Dear colleague,

A metal that needs no barrier can give a line of lower resistance than copper even if it is the more resistive metal, because the copper surrenders part of its trench to the barrier. I derive here the width at which the two lines tie, for a model of tungsten against copper with a barrier of 1 nm. Then I change one thing at a time and ask which way that width moves, and how far. For each change I first argue the sign and estimate the size, and then solve the changed problem in full.

## The two lines

Take two straight lines in trenches of the same width $w$ and height $h$. The first is filled with a metal M, in the role of tungsten. The second holds a metal C, in the role of copper, between two insulating sidewall barriers, each of thickness $b$. Its conducting width is $u=w-2b$, so I require $w>2b$.

The lines are tall, by which I mean two premises: both conductors have the full height $h$, and the resistivity of each depends on its conducting width but not on its height, according to

$$\rho_C=r_C+\frac{K_C}{u},\qquad \rho_M=r_M+\frac{K_M}{w}. \tag{1}$$

I call $r$ the bulk term and $K/\text{width}$ the size term. The four coefficients are positive and independent of width, and I take $r_M>r_C$ throughout.

For the numbers I assume the following round coefficients at 300 K. They are parameters of a model, so every width below belongs to that model and is no datum on real tungsten or copper.

| Model metal | Assumed $r$ (Ω m) | Assumed $K$ (Ω m²) |
|---|---|---|
| C, with barriers | 2 × 10⁻⁸ | 5 × 10⁻¹⁶ |
| M, barrierless | 5 × 10⁻⁸ | 10⁻¹⁵ |

The resistance per unit length is the resistivity divided by the conducting cross-section:

$$R_C=\frac{r_Cu+K_C}{h\,u^2},\qquad R_M=\frac{r_Mw+K_M}{h\,w^2}. \tag{2}$$

When we equate the two, the height cancels, and the crossover width $w^\ast$ solves

$$\bigl[r_C(w-2b)+K_C\bigr]\,w^2=(r_Mw+K_M)\,(w-2b)^2. \tag{3}$$

## There is one crossover

Let $x=u/w$ be the fraction of the trench that C fills. Then $w=2b/(1-x)$, and $x$ rises from 0 to 1 as $w$ rises from $2b$ to infinity. Substituting in (2) gives $(1-x)\,u^2h\,(R_C-R_M)=P(x)$, with

$$P(x)=(1-x)\,(K_C-K_Mx^2)+2bx\,(r_C-r_Mx). \tag{4}$$

The first term comes from the size terms and the second from the bulk terms. $P$ is a cubic with positive leading coefficient, $P(0)=K_C$ is positive, and $P(1)=2b(r_C-r_M)$ is negative. It therefore has one negative root, one root between 0 and 1, and one root above 1. That accounts for all three, so the physical root $x^\ast$ is unique and simple. Below $w^\ast$ we have $P>0$ and the barrierless line has the lower resistance. Above $w^\ast$ the line of C has the lower resistance.

Suppose that the size terms dominate, so that we drop the second term of (4), and that $K_M>K_C$. The root is then $x_K=\sqrt{K_C/K_M}$, and the crossover is

$$w_K=\frac{2b}{1-\sqrt{K_C/K_M}}. \tag{5}$$

The square root appears because narrowing a conductor now counts twice, once in its cross-section and once in its resistivity. In the opposite limit we drop the first term of (4) and obtain $x_r=r_C/r_M$ and $w_r=2b/(1-x_r)$.

For $K_M>K_C$ these two limits bracket the full answer. The first term of $P$ has the sign of $x_K-x$ and the second has the sign of $x_r-x$. Their sum cannot vanish where both have the same sign, so $x^\ast$ lies between $x_r$ and $x_K$, and $w^\ast$ lies between $w_r$ and $w_K$.

The model has $x_r$ = 0.400 and $x_K$ = 0.707, hence $w_r$ = 3.33 nm and $w_K$ = 6.83 nm. The root of (4) is $x^\ast$ = 0.668, which gives

**$w^\ast$ = 6.02 nm.**

At that width C conducts over 4.02 nm, and for a height of 30 nm either line has a resistance of 1.20 Ω per nanometre of length.

We can also say what “dominate” demands. At $x_K$ the first term of $P$ has the slope $-2K_Mx_K(1-x_K)$ and the second has the value $2bx_K(r_C-r_Mx_K)$. To first order in the bulk terms the root moves by $\Delta x=b(r_C-r_Mx_K)/[K_M(1-x_K)]$. With $\Delta w/w=\Delta x/(1-x)$ this becomes

$$\frac{w^\ast-w_K}{w_K}\approx\frac{r_Mw_K}{K_M}\;\frac{x_r-x_K}{2(1-x_K)}. \tag{6}$$

The first factor is the ratio of bulk term to size term in M. The second grows in magnitude without bound as $K_M$ approaches $K_C$, so (5) needs their product to be small. For the model, (6) gives -17.9 per cent, and the full root gives -11.8 per cent.

## A rule for sign and size

Imagine that you have drawn both lines at the crossover width, and then make a change. If it raises $R_C$ relative to $R_M$, the barrierless line now wins at that width. Since it wins below the crossover, the crossover must have moved to wider lines. If the change raises $R_M$ relative to $R_C$, the crossover moves to narrower lines. This settles the sign.

For the size, define the shares of the size terms in the two resistivities,

$$s_C=\frac{K_C}{r_Cu+K_C},\qquad s_M=\frac{K_M}{r_Mw+K_M}.$$

By (2), a small fractional loss of conducting width raises $R_C$ by $1+s_C$ times that fraction, and likewise $R_M$ by $1+s_M$ times. Using $du=dw-2\,db$, the logarithm of the ratio $Q=R_M/R_C$ changes by

$$\begin{aligned}d\ln Q={}&D\,d\ln w-(1+s_C)\frac{1-x}{x}\,d\ln b\\&+s_M\,d\ln K_M+(1-s_M)\,d\ln r_M\\&-s_C\,d\ln K_C-(1-s_C)\,d\ln r_C,\end{aligned} \tag{7}$$

where

$$D=\frac{1+s_C}{x}-(1+s_M). \tag{8}$$

From here on $x$, $s_C$, $s_M$ and $D$ are taken at the unchanged crossover. There $D$ is positive, because $P$ falls through a simple root. The model has $s_C$ = 0.861, $s_M$ = 0.769 and $D$ = 1.02.

The crossover keeps $Q=1$. If a change shifts $\ln Q$ by $\Delta\ln Q$ at fixed trench width, the first-order shift of $\ln w^\ast$ is therefore

$$\delta=-\frac{\Delta\ln Q}{D}. \tag{9}$$

Applying this to each parameter $p$ in (7) gives the sensitivities $S_p=\partial\ln w^\ast/\partial\ln p$. The last column below is the limit of dominant size terms, where $s_C=s_M=1$, $x=x_K$ and $D=2(1-x_K)/x_K$.

| $p$ | $S_p$ | Model | Size terms alone |
|---|---|---|---|
| $b$ | $(1+s_C)(1-x)/(xD)$ | 0.909 | 1 |
| $K_C$ | $s_C/D$ | 0.846 | 1.21 |
| $K_M$ | $-s_M/D$ | −0.755 | −1.21 |
| $r_C$ | $(1-s_C)/D$ | 0.136 | 0 |
| $r_M$ | $-(1-s_M)/D$ | −0.227 | 0 |

My estimate for a finite change will be $w^\ast e^{\delta}$. For a parameter multiplied by a factor $f$, I use $\delta=S_p\ln f$. By the full solution I mean the root of (4) with the changed parameters.

## First change: the barrier thickness

*Reasoning.* Halve the barrier. The metal C gains width and $R_C$ falls, so the crossover moves to narrower lines. With size terms alone, (5) says that it is halved too. The bulk terms modify this, because $b$ enters (4) as the weight of the second term. A thinner barrier weakens that term and moves $x^\ast$ towards $x_K$, which in the model is upwards. The ratio $w^\ast/b=2/(1-x^\ast)$ then rises, and the crossover should fall to somewhat more than half its former value. Doubling the barrier should less than double it. The estimates are 3.21 nm and 11.3 nm.

*Calculation.* With $b$ = 0.5 nm the full solution is 3.17 nm, which is 0.527 times the original. With $b$ = 2 nm it is 11.2 nm, or 1.86 times the original. Both departures from proportionality have the predicted sign.

## Second change: the size coefficient of C

*Reasoning.* Suppose that you multiply $K_C$ by 0.8 and leave everything else as it was. At the old crossover $R_C$ falls, so the crossover moves to narrower lines. The change acts on the share $s_C$ of the resistivity, and $D$ is close to 1, so the fractional shift should be somewhat smaller than the fractional change of $K_C$. The estimate is 4.99 nm.

*Calculation.* The full solution is 5.09 nm, a fall of 15.6 per cent. Formula (5) falls by 20.3 per cent. It has the right sign and overstates the response, as the sensitivities in the table lead us to expect.

## Third change: the size coefficient of M

*Reasoning.* Multiply $K_M$ by the same factor instead. Now $R_M$ falls, and the barrierless line wins over a larger range of widths. The estimate is 7.13 nm. Formula (5) should overstate this shift by more than the previous one. The change brings $x_K$ closer to 1, where the denominator of (5) shrinks and the negative correction (6) grows in magnitude.

*Calculation.* The full solution is 7.19 nm, a rise of 19.3 per cent, whereas (5) rises by 39.9 per cent.

Carry the change on to $K_M=K_C$, and (5) diverges. With equal coefficients the size terms favour M at every width, since $u<w$. The bulk terms still favour C in wide lines, and the proof of a unique root made no use of the order of $K_M$ and $K_C$. The full solution is accordingly finite, at 10.5 nm. The divergence of (5) marks the failure of its premise that the bulk terms can be dropped.

Over what range of $K_M$ can you trust (5)? I plot $w^\ast$ and its two limits against $K_M$, holding $b$ = 1 nm and the other three coefficients at their model values. The full solution stays between $w_r$ and $w_K$, and all three meet at 3.33 nm where $x_K=x_r$, at $K_M$ = 3.1 × 10⁻¹⁵ Ω m², but as $K_M$ falls towards $K_C$, $w_K$ climbs far above $w^\ast$.

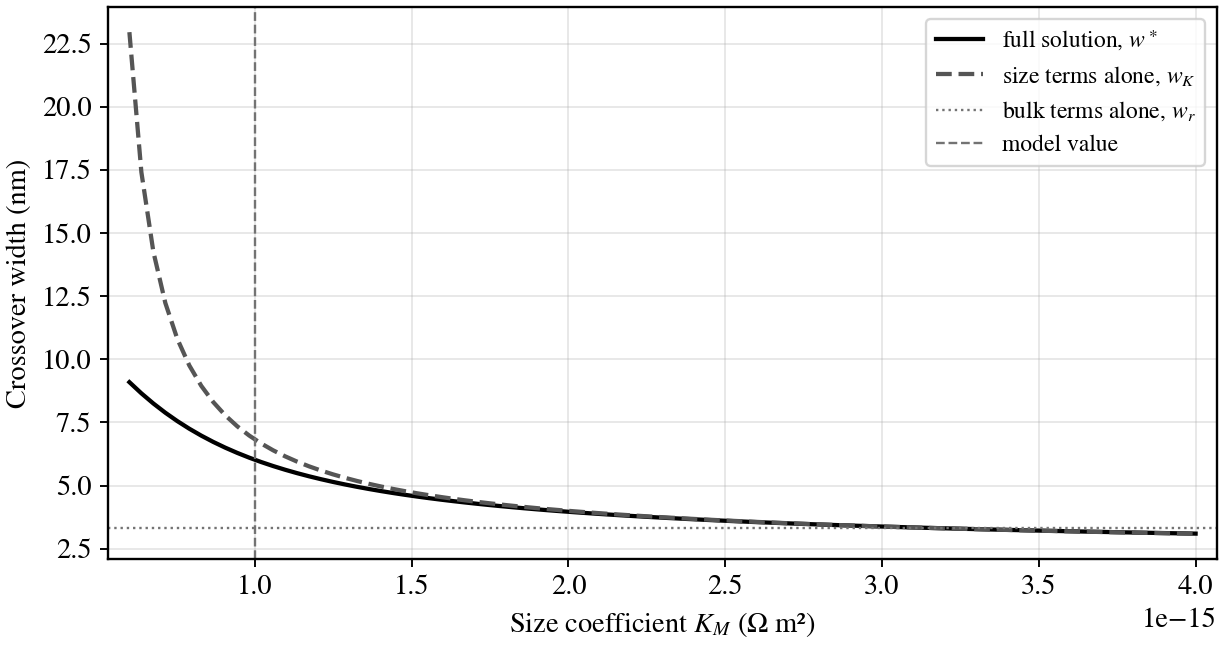

## Fourth change: the temperature

I assume for the model that both bulk terms are proportional to the absolute temperature $T$, while the size coefficients and all dimensions stay fixed. Warming from 300 K to 400 K then multiplies $r_C$ and $r_M$ by $\lambda$ = 1.33.

*Reasoning.* Formula (5) contains no bulk term and predicts no shift. Both resistances rise, and the sign depends on which rises by the larger fraction. The bulk term supplies 23.1 per cent of the resistivity of M and 13.9 per cent of that of C. So M suffers more, and the crossover moves to narrower lines. The two effects partly cancel:

$$\delta=(S_{r_C}+S_{r_M})\ln\lambda=\frac{s_M-s_C}{D}\,\ln\lambda. \tag{10}$$

The estimate is 5.87 nm.

*Calculation.* The full solution is 5.86 nm, a fall of 2.8 per cent for a rise of one third in both bulk terms.

This change is tied to the first. In (4), the barrier and the bulk terms occur through the products $br_C$ and $br_M$. Multiplying both bulk terms by $\lambda$ therefore gives the same $x^\ast$ as multiplying the barrier by $\lambda$, and

$$w^\ast(b;\lambda r_C,\lambda r_M)=\frac{1}{\lambda}\,w^\ast(\lambda b;r_C,r_M). \tag{11}$$

Warming moves the crossover from $w_K$ towards $w_r$. For a pair of metals with $x_r>x_K$, it would move the crossover to wider lines.

## Fifth change: the same added resistivity in both metals

Let extra scattering add an assumed $\Delta r$ = 10⁻⁸ Ω m to both bulk terms.

*Reasoning.* This again raises both bulk terms, but by equal amounts instead of equal factors. The fractional rises of the resistances are $\Delta r/\rho_C$ and $\Delta r/\rho_M$. At the crossover the resistances are equal, so $\rho_C/u=\rho_M/w$, or $\rho_C=x\rho_M$. The metal C has the lower resistivity there and suffers the larger fractional rise. The crossover must move to wider lines, opposite to the shift on warming. From (9),

$$\delta=\frac{\Delta r}{D}\left(\frac1{\rho_C}-\frac1{\rho_M}\right)=\frac{(1-x)\,\Delta r}{D\,\rho_C}. \tag{12}$$

This is positive for every set of coefficients that meets our premises. With $\rho_C$ = 1.44 × 10⁻⁷ Ω m at the crossover, the estimate is 6.16 nm.

*Calculation.* The full solution is 6.16 nm, a rise of 2.3 per cent. Formula (5) again predicts no shift.

## Sixth change: a liner for M

Suppose that M receives an insulating liner of thickness $a<b$ on each sidewall, with $r_M$ and $K_M$ unchanged. I take $a$ = 0.25 nm.

*Reasoning.* M loses the fraction $2a/w$ of its width, so to first order $\ln R_M$ rises by $2a(1+s_M)/w$. The crossover moves to narrower lines, with

$$\delta=-\frac{2(1+s_M)}{D}\,\frac{a}{w^\ast}. \tag{13}$$

In the model the crossover initially retreats by 3.47 times the liner thickness. The estimate is 5.21 nm.

*Calculation.* The conducting width of M is now $v=w-2a$, and that of C is $u=v-2(b-a)$. In terms of $v$ this is the original problem with a barrier of thickness $b-a$. Writing $w^\ast(b)$ for the crossover without a liner, we have

$$w^\ast_{\text{lined}}=2a+w^\ast(b-a). \tag{14}$$

With size terms alone this is $2(b-ax_K)/(1-x_K)$. The full solution is 5.13 nm, a fall of 14.8 per cent. As $a$ approaches $b$, the bracket between $w_r$ and $w_K$ forces $w^\ast(b-a)$ to zero. The crossover then approaches $2b$, and the range of widths in which both lines conduct and M wins closes.

## Seventh change: a barrier on the trench floor

Finally, give up the premise of equal conducting heights. Put a barrier of thickness $b$ under C as well, and keep the resistivity law (1).

*Reasoning.* The height of C becomes $h-b$, which multiplies $R_C$ by $g=h/(h-b)$ at every width. The crossover moves to wider lines, with $\delta=(\ln g)/D$. For $h$ = 30 nm we have $g$ = 1.034, and the estimate is 6.23 nm.

*Calculation.* The factor $g$ is absorbed by replacing $r_C$ with $gr_C$ and $K_C$ with $gK_C$. The model still satisfies $gr_C<r_M$ and $gK_C<K_M$, so the root remains unique and (5) applies with $x_K$ replaced by $\sqrt g\,x_K$. The full solution is 6.23 nm, a rise of 3.5 per cent. As $h$ grows, $g$ tends to 1 and the result for tall lines returns.

## The predictions together

The shifts of the size-term formula are measured from $w_K$ = 6.83 nm, and those of the full solution from $w^\ast$ = 6.02 nm.

| Change | Shift, size terms alone (%) | Estimate (nm) | Full solution (nm) | Shift, full solution (%) |
|---|---|---|---|---|
| Barrier halved | -50.0 | 3.21 | 3.17 | -47.3 |
| Barrier doubled | 100.0 | 11.31 | 11.19 | 85.8 |
| $K_C$ times 0.8 | -20.3 | 4.99 | 5.09 | -15.6 |
| $K_M$ times 0.8 | 39.9 | 7.13 | 7.19 | 19.3 |
| Warming to 400 K | 0 | 5.87 | 5.86 | -2.8 |
| $\Delta r$ added to both | 0 | 6.16 | 6.16 | 2.3 |
| Liner for M | -17.7 | 5.21 | 5.13 | -14.8 |
| Floor barrier under C | 4.3 | 6.23 | 6.23 | 3.5 |

In every row the estimate has the sign of the full shift and gives the new width to within 3 per cent.

Two of these predictions you can test without my assumed coefficients. First, by (7), the slope of $\ln Q$ against $\ln w$ at the crossover is $D$. Once you have measured that slope, the change in the resistance ratio of a single pair of lines at the old crossover gives the first-order shift through (9). Second, suppose that your lines have the original geometry, with insulating sidewall barriers on C alone, no floor barrier and no liner. Suppose also that they obey (1) with coefficients independent of $b$, with bulk terms proportional to temperature, and with size coefficients and dimensions independent of temperature. Differentiating (11) at $\lambda=1$ then gives

$$\frac{\partial\ln w^\ast}{\partial\ln T}=\frac{\partial\ln w^\ast}{\partial\ln b}-1. \tag{15}$$

If a barrier series of such lines shows a crossover that grows less than proportionally with $b$, warming must move it to narrower lines, with a logarithmic slope equal in magnitude to the amount by which the barrier exponent falls short of 1.